## Planar donor in a weak magnetic field

### Problem

Model a donor in an InGaAs well as a spinless electron of charge $-e$, confined to the $xy$ plane and bound by a charge $+Ze$ at the origin, with $Z=1$. Assume a parabolic band with mass ratio $m^*/m_e$ = 0.04 and a uniform relative permittivity $\varepsilon$ = 14. All results belong to this model.

(a) Find the binding energies and degeneracies of the three lowest levels at zero field.

(b) A field $B$ = 0.02 T points along $+z$. Find the shifts of the first excited level through order $B^2$, and the separation of its outer components.

### Solution

**Units.** Scale the Hartree energy $E_h$ and Bohr radius $a_0$:

- Energy: $E_*=E_h\,m^*/(m_e\varepsilon^2)$ = 5.55 meV.
- Length: $a_*=a_0\,\varepsilon m_e/m^*$ = 18.5 nm.

In these units, with $\hbar=1$, $H=p^2/2-Z/r$ and $L_z=xp_y-yp_x$. Single-valued states $f(r)e^{im\varphi}$ have integer $L_z=m$.

**Symmetry.** Define the Hermitian Runge–Lenz components

$$A_x=\tfrac12(p_yL_z+L_zp_y)-\frac{Zx}{r},\qquad A_y=-\tfrac12(p_xL_z+L_zp_x)-\frac{Zy}{r}.$$

In polar coordinates, $A_\pm=A_x\pm iA_y$ act as

$$A_\pm fe^{im\varphi}=\left[\mp\left(m\pm\tfrac12\right)\left(f'\mp\frac{mf}{r}\right)-Zf\right]e^{i(m\pm1)\varphi},$$

so $[L_z,A_\pm]=\pm A_\pm$. Applying one after the other gives

$$A_\mp A_\pm=2H\left(L_z\pm\tfrac12\right)^2+Z^2.$$

Grouping $A_\pm A_\mp A_\pm$ in both ways yields $[H,A_\pm]=0$, because $m\pm\tfrac12\neq0$. The sum and difference of the two products give

$$A^2=2H\left(L_z^2+\tfrac14\right)+Z^2,\qquad [A_x,A_y]=-2iHL_z.$$

On a bound level $E<0$, set $J_{x,y}=A_{x,y}/\sqrt{-2E}$ and $J_z=L_z$. Then $[J_x,J_y]=iJ_z$ and cyclically: the angular-momentum algebra so(3). Its invariant is

$$J^2=L_z^2+\frac{A^2}{-2E}=-\frac14-\frac{Z^2}{2E}=j(j+1).$$

Solving and restoring units,

$$E_j=-\frac{Z^2E_*}{2\left(j+\frac12\right)^2}.$$

Since $m=-j,\dots,j$ is an integer, $j=0,1,2,\dots$ The top state, $m=j$, is annihilated by $A_+$. This first-order equation has one independent solution, $f=r^je^{-Zr/(j+1/2)}$, normalizable for every $j$. Each level therefore holds one multiplet of $2j+1$ states.

**(a) Zero field.**

| $j$ | Binding energy $-E_j$ (meV) | States |
|---|---|---|
| 0 | 11.1 | 1 |
| 1 | 1.23 | 3 |
| 2 | 0.444 | 5 |

**(b) Field on.** The vector potential $B(-y,x,0)/2$ adds, in scaled units,

$$H_B=\frac{\gamma}{2}L_z+\frac{\gamma^2}{8}r^2,\qquad \gamma=\frac{\hbar\omega_c}{E_*}.$$

Here $\hbar\omega_c=\hbar eB/m^*$ = 0.0579 meV, so $\gamma$ = 0.0104.

Both terms conserve $m$, and the first is constant at fixed $m$. Through order $B^2$ the shift is therefore

$$\Delta E_m=\frac{m}{2}\hbar\omega_c+\frac{\gamma^2}{8}\langle r^2\rangle E_*,\qquad \langle r^2\rangle=\frac{\int_0^\infty f^2r^3\,dr}{\int_0^\infty f^2r\,dr}.$$

For $j=1$, the $m=\pm1$ states have $f=re^{-2r/3}$. Applying $A_-$ to $m=1$ gives $f=(1-4r/3)e^{-2r/3}$ for $m=0$.

| $m$ | $\langle r^2\rangle$ (units of $a_*^2$) | Linear term (meV) | Quadratic term (meV) | $\Delta E_m$ (meV) |
|---|---|---|---|---|
| $+1$ | 45/4 | 0.02894 | 0.00085 | 0.02979 |
| $0$ | 117/8 | 0 | 0.00110 | 0.00110 |
| $-1$ | 45/4 | -0.02894 | 0.00085 | -0.02809 |

The field is weak: every shift is below one twentieth of the gap to the nearest level, $E_2-E_1$ = 0.790 meV.

The quadratic terms cancel between the outer components, whose separation is

$\Delta E_{+1}-\Delta E_{-1}=\hbar\omega_c$ = **0.0579 meV**.

This separation is independent of $\varepsilon$, so at known $B$ it determines the model's effective mass.

The outer components move apart in proportion to $B$, even though the quadratic term bends all three curves upward. The plot shows the shifts $\Delta E_m$ of the $j=1$ level through order $B^2$, with $m^*/m_e$ = 0.04 and $\varepsilon$ = 14 held fixed. The $m=0$ component has no linear term, so it starts flat and rises only as $B^2$.

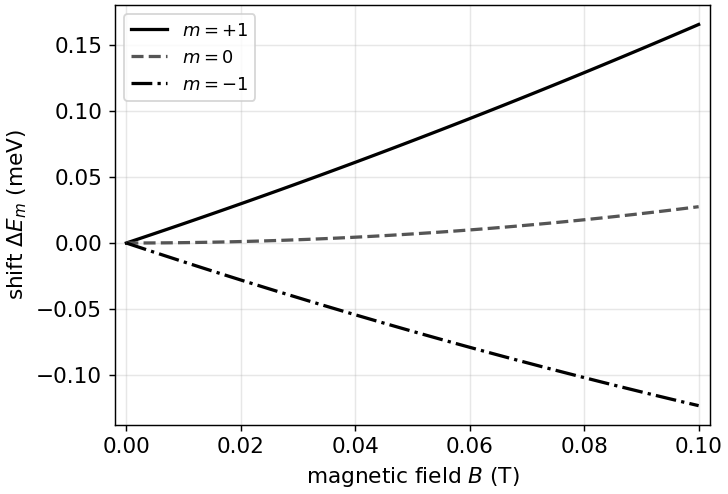

